# Choosing a cell and a Coulomb cutoff for a polar molecule

The test molecule is a model: two pseudo-ions 2 bohr apart, each carrying a fixed Gaussian electron cloud, neutral overall, in a cubic cell of length $L$. In panel (a) the Coulomb interaction is set to zero beyond a distance $R$. The contours add the electron–electron energy lost from pairs farther apart than $R$ to that falsely gained from images closer than $R$.

**1. Your cell is fixed at $L=16$ bohr and you accept $10^{-5}$ hartree. Is $R=8$ bohr a safe setting?**

Yes. Go up the vertical line at $L=16$ in panel (a). The two light blue crossings bound the allowed cutoffs, and $R=8$ lies between them with roughly 2 bohr to spare on either side.

**2. A colleague keeps $R=6$ bohr and plans to reach the same tolerance by adding vacuum. Will it work?**

No. Follow $R=6$ to the right: it never enters the light blue wedge. The wedge's floor is flat because it marks pairs within the molecule that lose their interaction, and vacuum cannot restore them. Only the sloping upper edge, where images intrude, moves with $L$. The remedy is a larger $R$.

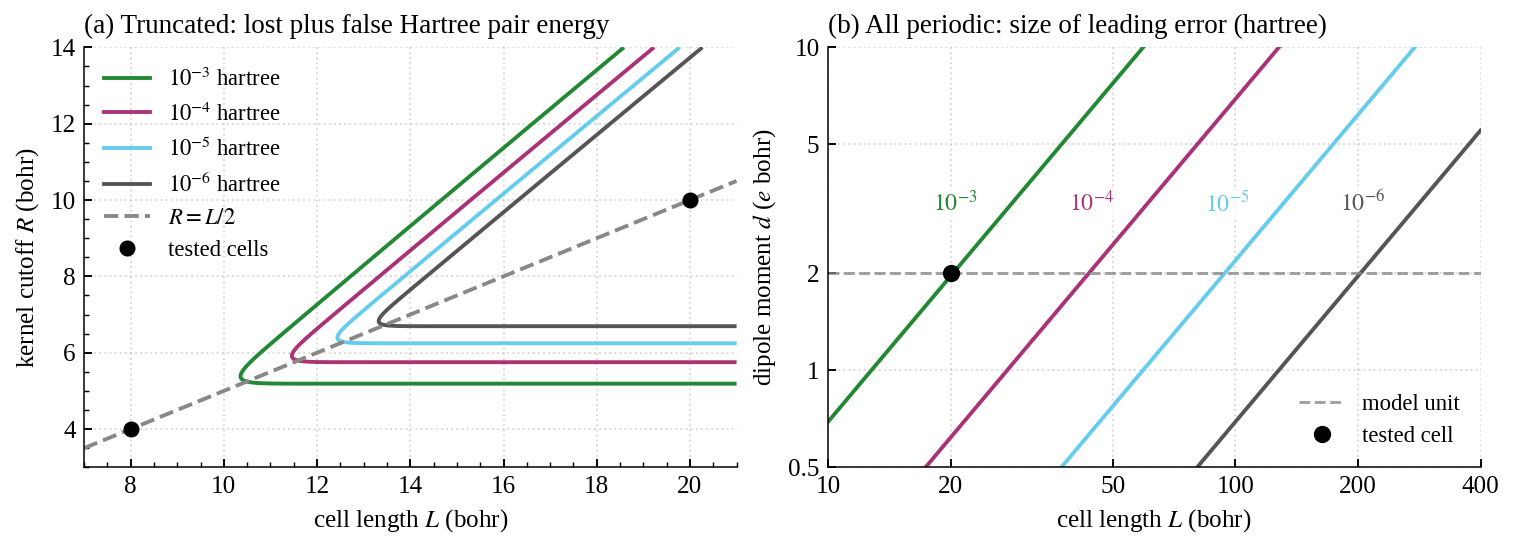

**3. You now need $10^{-6}$ hartree. Which cube do you choose with $R=L/2$, and what does the truncation save?**

Follow the dashed line in (a) to where it enters the dark grey wedge, and round up to the next whole bohr: $L=14$, $R=7$.

Panel (b) shows the alternative, an untruncated periodic calculation, whose leading total-energy error has size $2\pi d^2/(3L^3)$ for dipole moment $d$. At $d=2$ the dark grey line demands about 200 bohr. The volume ratio is $(200/14)^3\approx 2900$, and at fixed plane-wave cutoff the number of plane waves grows by the same factor.

Panel (a) tests only the electron–electron term, but the ionic charges here are narrower than the clouds, so the electron tails set the cell size.

**4. The two centres are pulled apart from 2 to 4 bohr, with their charges and widths unchanged. How must each cell grow to keep $10^{-6}$ hartree?**

*Truncated:* the longest relevant pair separation grows by 2 bohr, so the floor of the wedge rises by about 2. Facing images also come 2 bohr closer, so the upper edge drops by about 2 at given $L$. Both shifts must be paid for: choose $R=9$ and $L=18$ bohr.

*Periodic:* the centres carry net charges of $\pm1$, so $d$ doubles to 4 $e$ bohr. At fixed error $L\propto d^{2/3}$, a factor of $2^{2/3}\approx1.6$. Climb the dark grey line in (b) to $d=4$ to find the new length.

The truncated cell pays for the molecule's extent, by addition; the periodic cell pays for its dipole, by multiplication.